\section*{Plane-wave transfer function for the image inside a resist film}

A planar wafer stack multiplies each s-polarised plane wave of a projected image by a factor that depends on the spatial frequency of the wave and on the depth in the resist. The image in the volume of the resist, called the bulk image, is obtained by adding these fields for each source point, squaring the modulus of the sum, and then adding the results over the source.

\subsection*{Premises and conventions}

\begin{description}
\item[(P1) Geometry.] The $z$ axis points down into the wafer, and $\boldsymbol\rho=(x,y)$ is the lateral position. There are $L\ge3$ media. Medium 1, the ambient, fills $z<0$. Medium 2, the resist, fills $0<z<D$. Any media $3,\dots,L-1$ are films of thickness $d_j$, and medium $L$ is a semi-infinite substrate. We put $d_2=D$. The interfaces are flat, parallel and laterally unbounded, and they carry no free surface charge or current.

\item[(P2) Materials.] Each medium is linear, local, homogeneous, isotropic and non-magnetic. Its refractive index is $N_j=n_j+i\eta_j$, with $n_j>0$ and $\eta_j\ge0$, and does not change during the exposure. The ambient is transparent, $\eta_1=0$.

\item[(P3) Light.] The light has vacuum wavelength $\lambda$, wavenumber $k_0=2\pi/\lambda=\omega/c$ and time factor $e^{-i\omega t}$; units are SI. The field considered is the one driven by light incident from the ambient. The substrate contains no up-going wave, and light that leaves the wafer does not return.

\item[(P4) Spatial frequencies.] A spatial frequency $\mathbf f$ is a wave with lateral factor $e^{i\boldsymbol\kappa\cdot\boldsymbol\rho}$, where $\boldsymbol\kappa=2\pi\mathbf f$. The numerical aperture limits its modulus to $\kappa\le k_0\,\mathrm{NA}$. Every transparent medium, the ambient included, has $n_j>\mathrm{NA}$.

\item[(P5) Polarisation.] Each incident wave is s-polarised: its electric field lies along a real unit vector $\hat{\mathbf s}$ perpendicular to the $z$ axis and to $\boldsymbol\kappa$. For $\kappa=0$ any lateral direction qualifies.

\item[(P6) Illumination.] The source consists of mutually incoherent points $\sigma$ with weights $w_\sigma\ge0$. Each point delivers to the wafer a set of mutually coherent plane waves $m$ with distinct wavevectors $\boldsymbol\kappa_{\sigma m}$. Their amplitudes $a_{\sigma m}$ include all effects of mask and lens, and are referred to the plane $z=z_f$ on which the lens would focus in the unbounded ambient.
\end{description}

The vertical wavenumber in medium $j$ is
\begin{equation}\label{eq:q}
q_j(\kappa)=\sqrt{k_0^2N_j^2-\kappa^2},\qquad \operatorname{Re}q_j>0,\quad \operatorname{Im}q_j\ge0 .
\end{equation}
This choice of root is possible because the radicand has the positive imaginary part $2k_0^2n_j\eta_j$ in an absorbing medium and is real and positive, by (P4), in a transparent one. For the resist we write $q\equiv q_2=q'+iq''$. The Fresnel coefficients of a single interface, for the electric field, are defined by
\begin{equation}\label{eq:fresnel}
r_{jk}=\frac{q_j-q_k}{q_j+q_k},\qquad t_{jk}=\frac{2q_j}{q_j+q_k}.
\end{equation}
With these conventions the incident field of source point $\sigma$ is
\begin{equation}\label{eq:inc}
\mathbf E^{\rm inc}_\sigma=\sum_m a_{\sigma m}\,\hat{\mathbf s}_{\sigma m}\,
e^{i\boldsymbol\kappa_{\sigma m}\cdot\boldsymbol\rho}\,e^{iq_1(\kappa_{\sigma m})(z-z_f)} .
\end{equation}

\subsection*{Statement}

Under (P1)--(P6) the following three results hold.

\paragraph{Transfer function.} An incident wave whose field at $z=0$ is $\hat{\mathbf s}\,e^{i\boldsymbol\kappa\cdot\boldsymbol\rho}$ produces in the resist the field $\hat{\mathbf s}\,F(\kappa,z)\,e^{i\boldsymbol\kappa\cdot\boldsymbol\rho}$, where
\begin{equation}\label{eq:F}
F(\kappa,z)=t_{12}\,\frac{e^{iqz}+\tilde r_{23}\,e^{iq(2D-z)}}{1+r_{12}\,\tilde r_{23}\,e^{2iqD}},\qquad 0\le z\le D .
\end{equation}

\paragraph{Reflection of the underlying stack.} The coefficient $\tilde r_{23}$ is the ratio of the up-going to the down-going wave at the bottom of the resist. The tilde marks that it includes the whole stack below. It follows from the recursion
\begin{equation}\label{eq:rec}
\tilde r_{j,j+1}=\frac{r_{j,j+1}+g_{j+1}}{1+r_{j,j+1}\,g_{j+1}},\qquad
g_j=\tilde r_{j,j+1}\,e^{2iq_jd_j},
\end{equation}
started in the substrate with $g_L=0$ and run upwards from $j=L-1$ to $j=2$. The first relation at $j=1$ gives the reflection coefficient $\tilde r_{12}$ of the coated wafer. No denominator in \eqref{eq:F} or \eqref{eq:rec} vanishes.

\paragraph{Bulk image.} The mean squared modulus of the electric field in the resist is
\begin{equation}\label{eq:image}
I(\boldsymbol\rho,z)=\sum_\sigma w_\sigma\Bigl|\sum_m b_{\sigma m}(z)\,\hat{\mathbf s}_{\sigma m}\,e^{i\boldsymbol\kappa_{\sigma m}\cdot\boldsymbol\rho}\Bigr|^2 ,
\end{equation}
with the depth-dependent amplitudes
\begin{equation}\label{eq:b}
b_{\sigma m}(z)=a_{\sigma m}\,e^{-iq_1(\kappa_{\sigma m})z_f}\,F(\kappa_{\sigma m},z).
\end{equation}
The mean power absorbed per unit volume of resist is
\begin{equation}\label{eq:Q}
Q=\omega\varepsilon_0\,n_2\eta_2\,I .
\end{equation}

\subsection*{Proof}

\paragraph{Step 1: reduction to a scalar equation.} Take one incident wave, and turn the axes so that $\boldsymbol\kappa$ lies along $x$ and $\hat{\mathbf s}$ along $y$. The stack is invariant under lateral translation, so the driven field has the factor $e^{i\kappa x}$ in every medium. For such a field Maxwell's equations separate into one set for $(E_y,H_x,H_z)$ and one for $(H_y,E_x,E_z)$, and the interface conditions do not mix the two. The incident wave belongs to the first set, so the second is undriven and is zero by (P3). Faraday's law $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$ then gives
\begin{equation}\label{eq:EH}
\mathbf E=\hat{\mathbf y}\,U(z)\,e^{i\kappa x},\qquad
\mathbf H=\frac{-\hat{\mathbf x}\,\partial_zU+i\kappa\,\hat{\mathbf z}\,U}{i\omega\mu_0}\,e^{i\kappa x}.
\end{equation}
Inserting these fields in the Amp\`ere--Maxwell law $\nabla\times\mathbf H=-i\omega\varepsilon_0N_j^2\mathbf E$ yields
\begin{equation}\label{eq:helm}
\partial_z^2U+q_j^2\,U=0
\end{equation}
in medium $j$. By (P1) the tangential components $E_y$ and $H_x$ are continuous at each interface. According to \eqref{eq:EH}, this means that $U$ and $\partial_zU$ are continuous.

Since $q_j\ne0$, every solution of \eqref{eq:helm} is the sum of a down-going part $U^+\propto e^{iq_jz}$ and an up-going part $U^-\propto e^{-iq_jz}$:
\begin{equation}\label{eq:split}
U=U^++U^-,\qquad \partial_zU=iq_j\,(U^+-U^-).
\end{equation}

\paragraph{Step 2: the solution exists and is unique.} From \eqref{eq:EH}, the time-averaged Poynting flux along $z$ is
\begin{equation}\label{eq:flux}
-\tfrac12\operatorname{Re}(E_yH_x^*)=\frac{S(z)}{2\omega\mu_0},\qquad S=\operatorname{Im}(U^*\partial_zU).
\end{equation}
The function $S$ is continuous at the interfaces. Differentiating it, noting that $|\partial_zU|^2$ is real, and using \eqref{eq:helm} gives
\begin{equation}\label{eq:dS}
\partial_zS=-\operatorname{Im}(q_j^2)\,|U|^2=-2k_0^2\,n_j\eta_j\,|U|^2\le0 .
\end{equation}

Let $z_L$ be the top of the substrate. By (P3) the field in the substrate is a multiple of $e^{iq_L(z-z_L)}$; take the multiple to be 1 for the moment. The values of $U$ and $\partial_zU$ at $z_L$ fix the solution of \eqref{eq:helm} in the medium above, and so on up to the ambient. Every admissible field is a multiple of the solution constructed in this way.

For this solution $S(z_L)=\operatorname{Re}q_L>0$. By \eqref{eq:dS}, $S$ does not decrease upwards, so $S>0$ for all $z\le z_L$, and $U$ has no zero there. We may therefore define
\begin{equation}\label{eq:Y}
Y=\frac{\partial_zU}{iU},\qquad \operatorname{Re}Y=\frac{S}{|U|^2}>0 .
\end{equation}
Solving \eqref{eq:split} for the down-going part gives
\begin{equation}\label{eq:up}
U^+=\frac{q_j+Y}{2q_j}\,U .
\end{equation}
Both $q_j$ and $Y$ have positive real parts, so $U^+\ne0$ in every medium. Hence the ratio $U^-/U^+$ is defined throughout the stack. In particular the incident amplitude is not zero, and one multiple of the constructed solution, and no other, has unit incident amplitude.

\paragraph{Step 3: the recursion.} Define $\tilde r_{j,j+1}$ as the value of $U^-/U^+$ in medium $j$ at its lower boundary, and $g_j$ as the value of the same ratio at its upper boundary. Moving upwards through the thickness $d_j$ multiplies $U^+$ by $e^{-iq_jd_j}$ and $U^-$ by $e^{iq_jd_j}$. The ratio is thus multiplied by $e^{2iq_jd_j}$, which is the second relation in \eqref{eq:rec}. The substrate has no up-going wave, so $g_L=0$.

Now consider the interface between media $j$ and $j+1$. Let $u$ be the value of $U^+$ just above it and $v$ the value just below it. By \eqref{eq:split}, continuity of $U$ and of $\partial_zU$ reads
\begin{align}
u\,(1+\tilde r_{j,j+1})&=v\,(1+g_{j+1}),\label{eq:c1}\\
q_j\,u\,(1-\tilde r_{j,j+1})&=q_{j+1}\,v\,(1-g_{j+1}).\label{eq:c2}
\end{align}
Multiply \eqref{eq:c1} by $q_j$, and then add and subtract \eqref{eq:c2}. With the definition \eqref{eq:fresnel} of $r_{j,j+1}$ the results are
\begin{align}
2q_j\,u&=(q_j+q_{j+1})\,(1+r_{j,j+1}\,g_{j+1})\,v,\label{eq:sum}\\
2q_j\,u\,\tilde r_{j,j+1}&=(q_j+q_{j+1})\,(r_{j,j+1}+g_{j+1})\,v.\label{eq:dif}
\end{align}
The left side of \eqref{eq:sum} is not zero, by Step 2, so $1+r_{j,j+1}\,g_{j+1}\ne0$. Dividing \eqref{eq:dif} by \eqref{eq:sum} gives the first relation in \eqref{eq:rec}. Equation \eqref{eq:sum} also gives the down-going amplitude passed through the interface:
\begin{equation}\label{eq:pass}
v=\frac{t_{j,j+1}}{1+r_{j,j+1}\,g_{j+1}}\,u .
\end{equation}

\paragraph{Step 4: the field in the resist.} Apply \eqref{eq:pass} at the top of the resist, where $j=1$, $u=1$ and $g_2=\tilde r_{23}\,e^{2iqD}$. The down-going amplitude just inside the resist is
\begin{equation}\label{eq:C}
C=\frac{t_{12}}{1+r_{12}\,\tilde r_{23}\,e^{2iqD}} .
\end{equation}
At depth $z$ the down-going wave is $Ce^{iqz}$, and at the bottom it is $Ce^{iqD}$. By the definition of $\tilde r_{23}$, the up-going wave at the bottom is $\tilde r_{23}\,Ce^{iqD}$. Carrying it back to depth $z$ multiplies it by $e^{iq(D-z)}$. The sum of the two waves is
\begin{equation}\label{eq:U}
U(z)=C\,\bigl[e^{iqz}+\tilde r_{23}\,e^{iq(2D-z)}\bigr],
\end{equation}
which is \eqref{eq:F}. Each $q_j$ depends on $\boldsymbol\kappa$ through $\kappa^2$, so $F$ is the same for every azimuth of the wave.

\paragraph{Step 5: superposition.} By \eqref{eq:inc}, wave $m$ of source point $\sigma$ arrives at $z=0$ with amplitude $a_{\sigma m}e^{-iq_1z_f}$. The field equations and interface conditions are linear. The field of this source point in the resist is therefore the sum of the separate responses,
\begin{equation}\label{eq:Es}
\mathbf E_\sigma=\sum_m b_{\sigma m}(z)\,\hat{\mathbf s}_{\sigma m}\,e^{i\boldsymbol\kappa_{\sigma m}\cdot\boldsymbol\rho},
\end{equation}
with $b_{\sigma m}$ given by \eqref{eq:b}. Mutual incoherence in (P6) means that the total field is $\mathbf E=\sum_\sigma\xi_\sigma\mathbf E_\sigma$, with random factors whose averages obey $\langle\xi_\sigma\xi_\tau^*\rangle=w_\sigma\delta_{\sigma\tau}$. It follows that
\begin{equation}\label{eq:avg}
I=\langle|\mathbf E|^2\rangle=\sum_{\sigma,\tau}\langle\xi_\sigma\xi_\tau^*\rangle\,\mathbf E_\sigma\cdot\mathbf E_\tau^*=\sum_\sigma w_\sigma|\mathbf E_\sigma|^2 ,
\end{equation}
which is \eqref{eq:image}. By Poynting's theorem for time-harmonic fields, a non-magnetic medium absorbs the mean power $\tfrac12\omega\varepsilon_0\operatorname{Im}(N^2)\,|\mathbf E|^2$ per unit volume. With $\operatorname{Im}(N_2^2)=2n_2\eta_2$ and the average \eqref{eq:avg}, this is \eqref{eq:Q}. The proof is complete.

\subsection*{Consequences}

\paragraph{Round trips.} Equation \eqref{eq:fresnel} gives $r_{21}=-r_{12}$. When $|r_{12}\tilde r_{23}e^{2iqD}|<1$, the amplitude \eqref{eq:C} is therefore the sum of a geometric series,
\begin{equation}\label{eq:series}
C=t_{12}\sum_{l=0}^{\infty}\bigl(r_{21}\,\tilde r_{23}\,e^{2iqD}\bigr)^l .
\end{equation}
Term $l$ is the wave that has made $l$ round trips in the resist, each with one reflection at the stack and one at the top surface. If $\tilde r_{23}=0$, the transfer function reduces to $F=t_{12}e^{iqz}$.

\paragraph{Standing waves.} Write $\tilde r_{23}=|\tilde r_{23}|e^{i\phi}$. The squared modulus of \eqref{eq:U} is
\begin{equation}\label{eq:sw}
\begin{split}
|F|^2=|C|^2\Bigl\{&e^{-2q''z}+|\tilde r_{23}|^2e^{-2q''(2D-z)}\\
&+2|\tilde r_{23}|\,e^{-2q''D}\cos\bigl[2q'(D-z)+\phi\bigr]\Bigr\}.
\end{split}
\end{equation}
The oscillating term has an amplitude independent of depth and the period
\begin{equation}\label{eq:period}
\Lambda=\frac{\pi}{q'} .
\end{equation}
From \eqref{eq:q}, $dq/d\kappa=-\kappa/q$, whose real part $-\kappa q'/|q|^2$ is negative for $\kappa>0$. The period thus grows with spatial frequency.

\paragraph{Power balance.} In the ambient $q_1$ is real, and \eqref{eq:flux} gives $S=q_1(1-|\tilde r_{12}|^2)$, of which $q_1$ belongs to the incident wave. Integrate \eqref{eq:dS} across the resist and divide by $q_1$. The reflected fraction $\mathcal R$, the fraction $\mathcal A$ absorbed in the resist and the fraction $\mathcal T$ passed to the stack then satisfy $\mathcal R+\mathcal A+\mathcal T=1$, where
\begin{equation}\label{eq:RAT}
\begin{gathered}
\mathcal R=|\tilde r_{12}|^2,\qquad
\mathcal A=\frac{2k_0^2n_2\eta_2}{q_1}\int_0^D|F|^2\,dz,\\
\mathcal T=\frac{|F(\kappa,D)|^2}{q_1}\operatorname{Re}\Bigl(q\,\frac{1-\tilde r_{23}}{1+\tilde r_{23}}\Bigr).
\end{gathered}
\end{equation}
The last expression is $S(D)/q_1$, written with \eqref{eq:Y} and with the value of $Y$ that \eqref{eq:split} gives at $z=D$. For an absorbing resist, $q''>0$, termwise integration of \eqref{eq:sw} yields
\begin{equation}\label{eq:int}
\begin{split}
\int_0^D|F|^2\,dz=|C|^2\Bigl\{&\frac{1-e^{-2q''D}}{2q''}\bigl(1+|\tilde r_{23}|^2e^{-2q''D}\bigr)\\
&+\frac{|\tilde r_{23}|\,e^{-2q''D}}{q'}\bigl[\sin(2q'D+\phi)-\sin\phi\bigr]\Bigr\}.
\end{split}
\end{equation}

\paragraph{Line patterns.} In \eqref{eq:image} the interference term of two waves carries the scalar product of their polarisation vectors. If all wavevectors lie in the $xz$ plane, we may take $\hat{\mathbf s}=\hat{\mathbf y}$ for every wave, and the inner sum becomes a scalar sum. Take one source point of unit weight and a pattern of pitch $p$, with $K=2\pi/p$. Let the orders $0$ and $\pm1$ have lateral wavenumbers $0$ and $\pm K$ and amplitudes $a_0$ and $a_1=a_{-1}$. Since $F$ and $q_1$ are the same for $\pm K$, we have $b_{-1}=b_1$, and
\begin{equation}\label{eq:three}
\begin{split}
I(x,z)&=|b_0+2b_1\cos Kx|^2\\
&=|b_0|^2+2|b_1|^2+4\operatorname{Re}(b_0^*b_1)\cos Kx+2|b_1|^2\cos2Kx .
\end{split}
\end{equation}
Squaring the three fields before adding them would leave $|b_0|^2+2|b_1|^2$, the lateral mean of \eqref{eq:three}. The whole lateral pattern thus resides in the interference terms. We measure it by the modulation
\begin{equation}\label{eq:M}
M(z)=\frac{I(0,z)-I(p/2,z)}{I(0,z)+I(p/2,z)}=\frac{4\operatorname{Re}(b_0^*b_1)}{|b_0|^2+4|b_1|^2}.
\end{equation}
If the image is a function of $x$ times a function of $z$, the depth factor cancels from this ratio and $M$ is constant. Such a factorisation occurs for $a_0=0$, where \eqref{eq:three} becomes $4|a_1|^2|F(K,z)|^2\cos^2Kx$, independent of $z_f$.

\subsection*{Numerical illustration: dry ArF image in resist on nitride}

Take $\lambda=193$ nm, $\mathrm{NA}=0.93$ and $n_1=1$. The wafer is a model of resist on silicon nitride on silicon, with $L=4$. Its indices and thicknesses are all assumed parameters, and the results are those of the model. The resist has $N_2=1.7+0.02\,i$ and $D=200$ nm. The nitride film has $N_3=2.5+0.3\,i$ and $d_3=70$ nm. The substrate has $N_4=0.9+2.8\,i$. For this stack \eqref{eq:rec} gives
\begin{equation}\label{eq:r23}
\tilde r_{23}=\frac{r_{23}+r_{34}\,e^{2iq_3d_3}}{1+r_{23}\,r_{34}\,e^{2iq_3d_3}} .
\end{equation}

One axial source point, polarised along $y$, illuminates lines parallel to $y$. Their pitch at the wafer is $p=210$ nm, and the focus is at $z_f=50$ nm. The amplitudes at the wafer are prescribed as the Fourier coefficients of a field equal to 1 for $|x|<p/4$ and to 0 in the rest of the period, so that $a_0=1/2$ and $a_{\pm1}=1/\pi$. The first orders have $K/k_0=\lambda/p=0.919$ and lie inside the aperture, while the second and higher orders lie outside it. Equation \eqref{eq:three} therefore applies, with $I$ in units of the square of that unit field.

Equations \eqref{eq:q}, \eqref{eq:fresnel}, \eqref{eq:rec}, \eqref{eq:C} and \eqref{eq:period}--\eqref{eq:int} give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Order $0$ & Orders $\pm1$\\
\hline
$q_1/k_0$ & 1.000 & 0.394\\
$q'/k_0$ & 1.700 & 1.430\\
$q''/k_0$ & 0.0200 & 0.0238\\
$|r_{12}|$ & 0.259 & 0.568\\
$|r_{23}|$ & 0.201 & 0.251\\
$|\tilde r_{23}|$ & 0.355 & 0.353\\
$\phi$ (rad) & $-2.91$ & $3.06$\\
$|C|$ & 0.792 & 0.379\\
$\Lambda$ (nm) & 56.8 & 67.5\\
$\mathcal R$ & 0.010 & 0.513\\
$\mathcal A$ & 0.273 & 0.152\\
$\mathcal T$ & 0.717 & 0.335\\
\hline
\end{tabular}
\end{center}

For both frequencies $|\tilde r_{23}|$ exceeds the single-interface value $|r_{23}|$, so at this nitride thickness the wave returned by the substrate strengthens the reflection into the resist. The factor $|C|$ of the first orders is 0.48 times that of the zeroth order, so their down-going waves enter the resist weakened relative to it. Their standing-wave period is also the longer of the two.

Equations \eqref{eq:F}, \eqref{eq:b} and \eqref{eq:three} give the depth dependence of the two transfer functions and of the image at $x=0$ and $x=p/2$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$z/D$ & $|F(0,z)|^2$ & $|F(K,z)|^2$ & $I(0,z)$ & $I(p/2,z)$\\
\hline
0 & 0.994 & 0.082 & 0.378 & 0.186\\
1/8 & 0.405 & 0.213 & 0.270 & 0.105\\
1/4 & 0.786 & 0.124 & 0.446 & 0.048\\
3/8 & 0.597 & 0.099 & 0.284 & 0.095\\
1/2 & 0.502 & 0.207 & 0.408 & 0.011\\
5/8 & 0.804 & 0.069 & 0.378 & 0.080\\
3/4 & 0.275 & 0.136 & 0.243 & 0.005\\
7/8 & 0.899 & 0.168 & 0.478 & 0.108\\
1 & 0.210 & 0.044 & 0.121 & 0.020\\
\hline
\end{tabular}
\end{center}

The modulation \eqref{eq:M} is 0.34 at the top of the resist and 0.95 at mid-depth. Since these values differ, the bulk image of this model is not the product of a lateral image and a depth profile.

The intensity $I(0,z)$ at the centre of a bright line is compared in the figure with $I(p/2,z)$ at the centre of a dark line, through the whole resist thickness $D=200$ nm, for $p=210$ nm and $z_f=50$ nm. Both oscillate with depth, but not in proportion, since they combine standing waves of the different periods 56.8 nm (order $0$) and 67.5 nm (orders $\pm1$). The modulation $M(z)$, which would be a horizontal line for a factorised image, therefore oscillates as well.

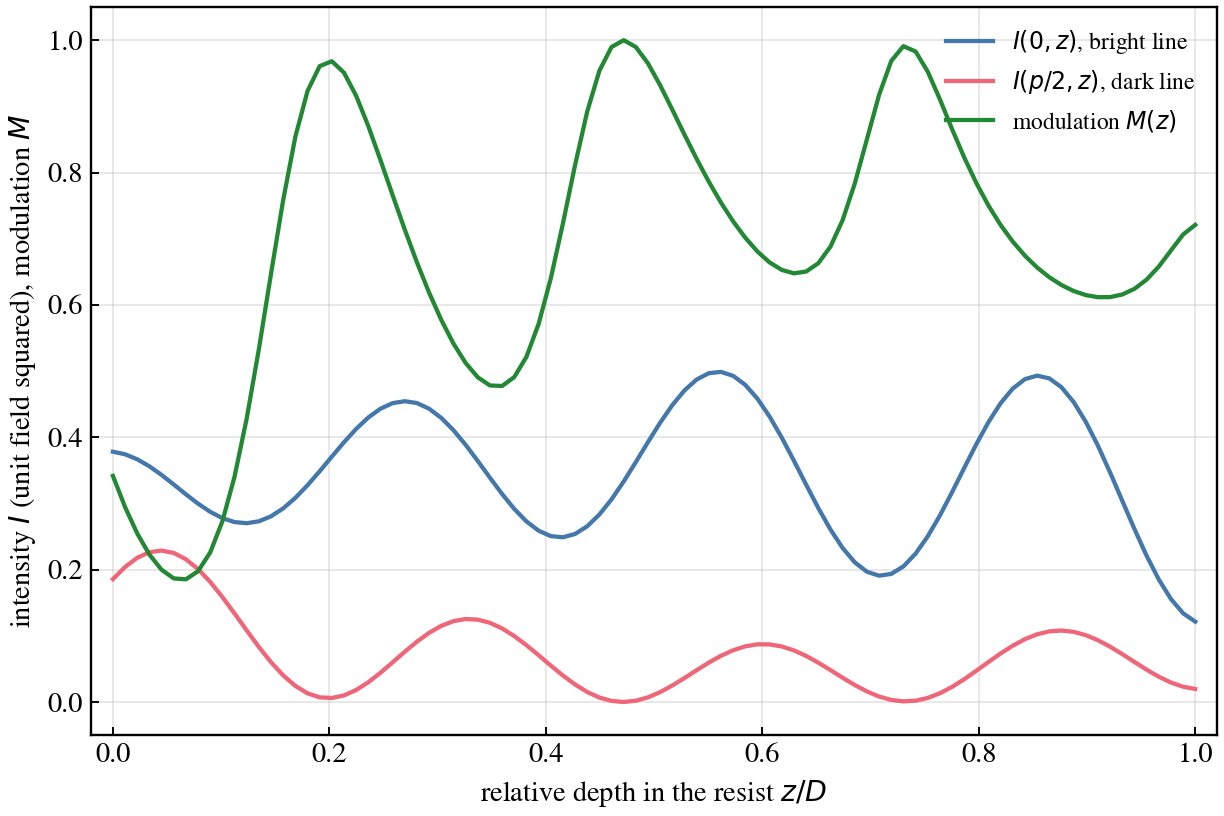

